Dear colleague,

When you replace an n⁺ polysilicon gate on Al₂O₃ by a gate of higher work function and erase at the same voltage, two things change together. The barrier $\phi_b$ that gate electrons must cross rises, which lowers their injection. The field $E_b$ in the blocking layer also rises, which increases it. I show below that, at fixed gate voltage and trapped charge, a small rise of the work function increases the Fowler–Nordheim exponent to first order, and so lowers the tunnelling probability, if and only if

$$qE_bT_b>\tfrac23\,\phi_b ,$$

where $T_b$ is the thickness of the whole stack expressed as an equivalent thickness of blocking dielectric. I then show that every triangular barrier that fits inside the blocking layer satisfies this inequality. Its use to you is therefore quantitative: the right side divided by the left is the fraction of the gain in the exponent that the added field takes back.

## Premises and conventions

The stack is planar and laterally uniform. The coordinate $x$ runs from the gate at $x=0$ to the channel at $x=L$. It passes through the blocking layer, the trapping layer and the tunnel layer, with thicknesses $t_b$, $t_n$, $t_t$ and static relative permittivities $\varepsilon_b$, $\varepsilon_n$, $\varepsilon_t$. The elementary charge $q$ is positive, and work functions, affinities and barriers are energies.

The channel is grounded, and erasing means a gate voltage $V_G=-V$ with $V>0$. I count the field $E(x)$ as positive when it points toward the gate, so that a positive field pushes electrons from the gate toward the channel. With this sign the electrostatic potential $\psi$ obeys $E=d\psi/dx$.

1. The dielectrics are linear. They hold a trapped charge density $\rho(x)$, which is zero in the blocking layer. The electrons in transit add no space charge.
2. The gate is a conductor with no internal potential drop. Its effective work function $W$ is the distance from its Fermi level to the local vacuum level just inside the blocking layer, so any interface dipole is counted in $W$. With $\chi_b$ the electron affinity of the blocking layer, the barrier is $\phi_b=W-\chi_b$.
3. The channel surface is also treated as a conductor. The distance $W_s$ from its Fermi level to the local vacuum level just inside the tunnel layer, band bending included, is a constant.
4. The gate electrons form a free-electron gas of mass $m_g$ at zero temperature. They tunnel elastically, with a parabolic mass $m_b$ in the blocking layer and with a WKB probability that depends on the energy of their normal motion alone. The barrier has no image-force correction. An electron that reaches the conduction band of the blocking layer counts as injected.
5. The cell is in the Fowler–Nordheim range: $qE_bt_b\ge\phi_b$, so the barrier at the gate Fermi level is triangular. The current is taken in the Fowler–Nordheim form, in which the exponent is expanded to first order about the Fermi level and the supply of electrons is integrated to unlimited depth below it.
6. When the gate is changed, $W$ changes while $V$, $\rho(x)$, the dielectrics and the masses stay the same. The two cells are thus compared in the same state of charge.

## The field in the blocking layer

With my sign for the field, Gauss's law reads $d(\varepsilon_0\varepsilon E)/dx=-\rho$. The blocking layer holds no charge, so its field has the uniform value $E_b$. Integrating from the gate gives

$$\varepsilon(x)E(x)=\varepsilon_bE_b-\frac1{\varepsilon_0}\int_0^x\rho(x')\,dx' .\tag{1}$$

Dividing by $\varepsilon(x)$ and integrating across the stack gives the potential difference between its two faces,

$$\psi(L)-\psi(0)=E_bT_b+V_Q ,\tag{2}$$

where

$$T_b=\varepsilon_b\int_0^L\frac{dx}{\varepsilon(x)}=t_b+\frac{\varepsilon_b}{\varepsilon_n}t_n+\frac{\varepsilon_b}{\varepsilon_t}t_t ,\tag{3}$$

$$V_Q=-\frac1{\varepsilon_0}\int_0^L\frac{dx}{\varepsilon(x)}\int_0^x\rho(x')\,dx' .\tag{4}$$

The length $T_b$ is the thickness of a single layer of blocking dielectric with the same capacitance per area as the stack. Every term in (3) is positive, so $T_b>t_b$. The voltage $V_Q$ depends on the trapped charge and on the dielectrics, and not on the gate. It is positive for trapped electrons.

The potential difference is fixed by the electrodes. The bias places the gate Fermi level an energy $qV$ above the channel Fermi level. Measured from the channel Fermi level, the local vacuum level is then $qV+W$ at $x=0$ by premise 2, and $W_s$ at $x=L$ by premise 3. Inside the stack the vacuum level follows the electron potential energy $-q\psi$, so

$$q\,[\psi(L)-\psi(0)]=qV+W-W_s .$$

I combine this with (2) and call the resulting energy $Y$ the drive:

$$Y\equiv qE_bT_b=qV+W-W_s-qV_Q .\tag{5}$$

The work function enters both $\phi_b=W-\chi_b$ and $Y$ with unit coefficient. Under premise 6, therefore,

$$\frac{d\phi_b}{dW}=1,\qquad \frac{dY}{dW}=1,\qquad \frac{dE_b}{dW}=\frac1{qT_b}.\tag{6}$$

Equation (5) contains $V$ and $W$ in the sum $qV+W$. A rise $\delta W$ thus acts on every field in the stack as an increase of the erase voltage by $\delta W/q$ would. In particular, by (1) at fixed charge, the field $E_t$ at the channel side of the tunnel layer rises by $\varepsilon_b\,\delta W/(\varepsilon_tqT_b)$. This is the added erase drive.

## The exponent and the current

Measured from the gate Fermi level, the conduction-band edge in the blocking layer is

$$U(x)=\phi_b-qE_bx .$$

It reaches zero at the turning point

$$x_t=\frac{\phi_b}{qE_b}=T_b\,\frac{\phi_b}{Y},\tag{7}$$

and premise 5 is the statement $x_t\le t_b$. The WKB probability for an electron at the Fermi level is $e^{-S}$, with

$$S=\frac2\hbar\int_0^{x_t}\sqrt{2m_bU(x)}\,dx .\tag{8}$$

Changing the variable to $U$, with $dx=-dU/(qE_b)$, gives $\int_0^{x_t}\sqrt U\,dx=2\phi_b^{3/2}/(3qE_b)$. Hence

$$S=\frac{4\sqrt{2m_b}\,\phi_b^{3/2}}{3\hbar qE_b}=K\,\frac{\phi_b^{3/2}}{Y},\qquad K=\frac{4\sqrt{2m_b}\,T_b}{3\hbar}.\tag{9}$$

This is the Fowler–Nordheim exponent. The constant $K$ does not depend on the gate.

For the current, consider an electron whose normal energy lies $\eta$ below the Fermi level. It faces the barrier $\phi_b+\eta$. To first order in $\eta$ its exponent is $S+\eta/\eta_0$, where

$$\frac1{\eta_0}=\left(\frac{\partial S}{\partial\phi_b}\right)_{E_b}=\frac{3S}{2\phi_b},\qquad\text{so that}\qquad \eta_0^2=\frac{(\hbar qE_b)^2}{8m_b\phi_b}.$$

At this normal energy the occupied transverse wave vectors fill a disc of area $2\pi m_g\eta/\hbar^2$. The disc holds $m_g\eta/(2\pi\hbar^2)$ states per unit gate area for each spin. Each transverse state carries a particle flux $1/(2\pi\hbar)$ per unit normal energy toward the barrier. With two spins the supply is $m_g\eta/(2\pi^2\hbar^3)$ per unit area, time and energy. Weighting it with the tunnelling probability gives the magnitude of the current density,

$$J=\frac{qm_g}{2\pi^2\hbar^3}\,e^{-S}\int_0^\infty\eta\,e^{-\eta/\eta_0}\,d\eta=\frac{m_g}{m_b}\,\frac{q^3E_b^2}{16\pi^2\hbar\,\phi_b}\,e^{-S},\tag{10}$$

since the integral equals $\eta_0^2$.

## The criterion

The logarithm of (9) is $\ln S=\ln K+\tfrac32\ln\phi_b-\ln Y$. Differentiating with the help of (6),

$$\frac1S\frac{dS}{dW}=\frac{3}{2\phi_b}-\frac1Y .\tag{11}$$

The first term comes from the higher barrier and the second from the stronger field. The factor $e^{-S}$ falls to first order in $\delta W>0$ when the right side is positive. Both $\phi_b$ and $Y$ are positive, so multiplying by $2\phi_bY/3$ preserves the inequality and gives

$$\boxed{\;\frac{dS}{dW}>0\quad\Longleftrightarrow\quad qE_bT_b>\tfrac23\,\phi_b\;}\tag{12}$$

The same derivative can be written as

$$\frac{dS}{dW}=\frac{3S}{2\phi_b}\,(1-f),\qquad f=\frac{2\phi_b}{3qE_bT_b}.\tag{13}$$

Here $3S/(2\phi_b)$ is the gain in the exponent per unit of work function that you would obtain at fixed field. The number $f$ is the fraction of that gain which is lost by holding the voltage fixed instead, and (12) says $f<1$. The tunnelling mass has dropped out of both $f$ and the criterion. The trapped charge enters through $Y$: by (5), stored electrons lower the drive and so raise $f$.

## The meaning of the factor 2/3

The factor has a geometric meaning, which also decides whether the threshold can be reached. By (6), a rise $\delta W$ changes the band edge in the blocking layer by

$$\delta U(x)=\delta W\left(1-\frac{x}{T_b}\right).\tag{14}$$

The edge is lifted by the full $\delta W$ at the gate and by less farther in. Its straight-line continuation pivots about the point $x=T_b$.

Now vary (8). The motion of the turning point contributes nothing at first order, because the integrand vanishes there. What remains is

$$\delta S=\frac{\sqrt{2m_b}}{\hbar}\int_0^{x_t}\frac{\delta U(x)}{\sqrt{U(x)}}\,dx .$$

The exponent thus samples the lift of the band edge with the weight $U^{-1/2}$. For the triangle $U=\phi_b(1-x/x_t)$ the two integrals needed are

$$\int_0^{x_t}\frac{dx}{\sqrt U}=\frac{2x_t}{\sqrt{\phi_b}},\qquad \int_0^{x_t}\frac{x\,dx}{\sqrt U}=\frac{4x_t^2}{3\sqrt{\phi_b}} .$$

Their ratio is the weighted mean position $\bar x=\tfrac23x_t$. Inserting (14) gives

$$\delta S=\frac{2\sqrt{2m_b}\,x_t}{\hbar\sqrt{\phi_b}}\left(1-\frac{\bar x}{T_b}\right)\delta W .$$

By (7) and (9) the factor in front equals $3S/(2\phi_b)$, and $\bar x/T_b=f$. This reproduces (13). The criterion says that the weighted mean position of the tunnelling path lies on the gate side of the pivot.

Premise 5 requires $x_t\le t_b$, and (3) gives $t_b<T_b$. Together they yield

$$f=\frac23\,\frac{x_t}{T_b}\le\frac23\,\frac{t_b}{T_b}<\frac23 .\tag{15}$$

The criterion therefore holds throughout the Fowler–Nordheim range, and more than a third of the fixed-field gain survives.

You should not expect the sign to reverse at lower voltages either. A drive $Y<\tfrac23\phi_b$ would put the turning point (7) beyond $\tfrac32T_b$, outside the blocking layer, where (9) no longer describes the barrier. To treat a barrier of any shape, define the equivalent depth

$$s(x)=\varepsilon_b\int_0^x\frac{dx'}{\varepsilon(x')},$$

which grows from $0$ at the gate to $T_b$ at the channel. At fixed charge, (1) gives $\delta E(x)=\varepsilon_b\,\delta E_b/\varepsilon(x)$. The band offsets between the layers do not change. Measured from the gate Fermi level, the conduction-band edge at any point of the stack therefore moves by

$$\delta U(x)=\delta W-q\,s(x)\,\delta E_b=\delta W\left(1-\frac{s(x)}{T_b}\right).\tag{16}$$

This is positive for every $x<L$. The WKB integrand rises wherever $U>0$, and the forbidden region cannot shrink. The exponent at the gate Fermi level thus increases with $W$ for a trapezoidal or multilayer barrier as well.

## Including the prefactor

The prefactor in (10) also depends on the gate, through $E_b^2/\phi_b$. Up to a constant,

$$\ln J=2\ln Y-\ln\phi_b-K\,\frac{\phi_b^{3/2}}{Y}.$$

Its partial derivatives are

$$\frac{\partial\ln J}{\partial Y}=\frac{S+2}{Y},\qquad \frac{\partial\ln J}{\partial\phi_b}=-\frac{3S+2}{2\phi_b}.\tag{17}$$

By (6), their sum is $d\ln J/dW$ at fixed voltage and charge. It is negative if and only if

$$qE_bT_b>g(S)\,\phi_b,\qquad g(S)=\frac{2(S+2)}{3S+2}=\frac23+\frac{8}{3(3S+2)} .\tag{18}$$

The function $g$ decreases with $S$, equals 1 at $S=2$ and tends to $\tfrac23$ for large $S$. The condition on the full current is thus stricter than (12) and reduces to it in that limit. In the Fowler–Nordheim range $Y/\phi_b=T_b/x_t>1$. Under the six premises and for $S\ge2$, the full current therefore falls when the work function rises.

Equations (17) also give you a form of the criterion that can be read from current–voltage curves taken in the same state of charge. Let the voltage change together with the gate, so that $\delta\phi_b=\delta W$ and $\delta Y=\delta W+q\,\delta V$. Setting $\delta\ln J=0$ and solving for $\delta V$ gives

$$q\left(\frac{dV}{dW}\right)_J=\frac{qE_bT_b}{g(S)\,\phi_b}-1 .\tag{19}$$

The first term is the extra drive needed to push the same current through the higher barrier. The second is the drive that the work function supplies by itself. The curve moves to larger erase voltage when (18) holds.

## A finite change of gate

For a finite rise $\Delta=W_2-W_1$, the linear relations (5) and $\phi_b=W-\chi_b$ give $\phi_2=\phi_1+\Delta$ and $Y_2=Y_1+\Delta$. Here the subscripts 1 and 2 label the old and the new gate. Equations (9) and (10) then give

$$\frac{S_2}{S_1}=\frac{(1+\Delta/\phi_1)^{3/2}}{1+\Delta/Y_1},\qquad \frac{J_2}{J_1}=\frac{(1+\Delta/Y_1)^2}{1+\Delta/\phi_1}\;e^{-(S_2-S_1)} .\tag{20}$$

Two checks suffice to carry the sign of the derivative over the whole step. First, let the new gate satisfy $x_t\le t_b$. Then $Y-\phi_b$, which does not depend on $W$, is positive, and so is

$$\frac{d}{dW}\,\frac{\phi_b}{Y}=\frac{Y-\phi_b}{Y^2}.$$

By (7) the turning point moves away from the gate as $W$ rises, so every intermediate barrier is triangular too. Second, let the old gate satisfy $S_1\ge2$. Since $S$ increases along the way, (18) then holds at every intermediate work function, and $J_2<J_1$.

To separate the two effects, you can operate the new gate at the reduced voltage $V-\Delta/q$. By (5) and (1), this restores all the fields of the old cell and leaves the higher barrier as the sole difference.

## Illustration: n⁺ polysilicon replaced by TaN on Al₂O₃

I model the blocking layer as corundum with its $c$ axis normal to the stack. Its static dielectric constant along that axis is $\varepsilon_b$ = 11.614 (compiled value, Stokey 2021). The other material parameters are assumed round values, so the results belong to this model cell and not to the real materials:

- The assumed effective work functions are $W_1$ = 4.0 eV for the gate that stands for n⁺ polysilicon and $W_2$ = 4.6 eV for the gate that stands for TaN.
- The assumed affinity is $\chi_b$ = 2.0 eV, and the assumed channel value is $W_s$ = 5.2 eV.
- The assumed permittivities are $\varepsilon_n$ = 7 and $\varepsilon_t$ = 4.
- The assumed tunnelling mass $m_b$ is 0.3 free-electron masses, and $m_g$ is assumed to be the free-electron mass for both gates.

Take $t_b$ = 12 nm, $t_n$ = 6 nm, $t_t$ = 4 nm and $V$ = 16 V. Let the cell hold a sheet of $N$ = 2 × 10¹² electrons per cm² in the middle of the trapping layer. For such a sheet, (4) and (1) become

$$V_Q=\frac{qN}{\varepsilon_0}\left(\frac{t_n}{2\varepsilon_n}+\frac{t_t}{\varepsilon_t}\right),\qquad E_t=\frac{\varepsilon_bE_b+qN/\varepsilon_0}{\varepsilon_t}.$$

This gives $V_Q$ = 0.517 V, and (3) gives $T_b$ = 33.6 nm. The table follows from (5), (7), (9), (10) and (13). Its last column is the TaN model gate at the reduced voltage that restores the original fields.

| Quantity | Polysilicon model | TaN model, same voltage | TaN model, same field |
|---|---|---|---|
| $V$ (V) | 16.0 | 16.0 | 15.4 |
| $\phi_b$ (eV) | 2 | 2.60 | 2.60 |
| $qE_bT_b$ (eV) | 14.3 | 14.9 | 14.3 |
| $E_b$ (MV/cm) | 4.25 | 4.43 | 4.25 |
| $E_t$ (MV/cm) | 13.3 | 13.8 | 13.3 |
| $x_t$ (nm) | 4.70 | 5.86 | 6.11 |
| $S$ | 24.9 | 35.4 | 36.9 |
| $f$ | 0.0934 | 0.116 | 0.121 |
| $J$ (A/cm²) | 7.3 × 10⁻⁴ | 1.7 × 10⁻⁸ | 3.5 × 10⁻⁹ |

In all three columns the turning point lies inside the blocking layer and $S>2$, so both checks are met. For the polysilicon model the drive of 14.3 eV exceeds the threshold $\tfrac23\phi_b$ = 1.33 eV of (12). It also exceeds the threshold $g\phi_b$ = 1.40 eV of (18), which includes the prefactor. By (19), the current–voltage curve initially moves to larger erase voltage at a rate of 9.18 V per eV of work function.

For the step $\Delta$ = 0.60 eV, the first-order formula (13) predicts that the exponent rises by 10.1, and the finite formula (20) gives 10.5. At unchanged field the higher barrier would divide the gate current by 2.1 × 10⁵. At unchanged voltage the added field takes back a factor of 4.8. The TaN model gate thus injects less than the polysilicon model gate by a factor of 4.4 × 10⁴, while the erasing field in the tunnel layer is higher by 0.52 MV/cm.

The gate current density $J$ of (10) is plotted against the work function of the new gate, for the same stack and trapped charge, once at the fixed voltage $V$ = 16 V and once at the fixed field $E_b$ = 4.25 MV/cm of the polysilicon model. Both curves start from the polysilicon value and fall steadily through many orders of magnitude. The gap between them is what the added field takes back, and on the logarithmic scale it remains a small part of the fall.

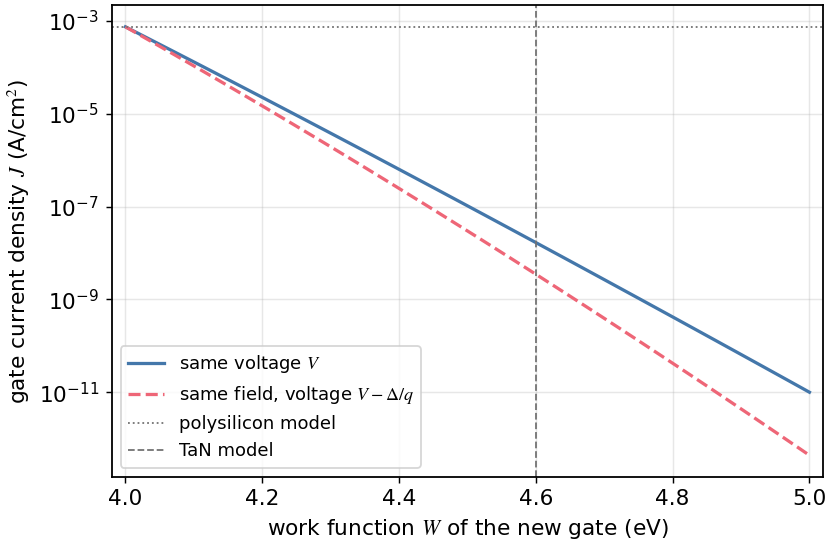

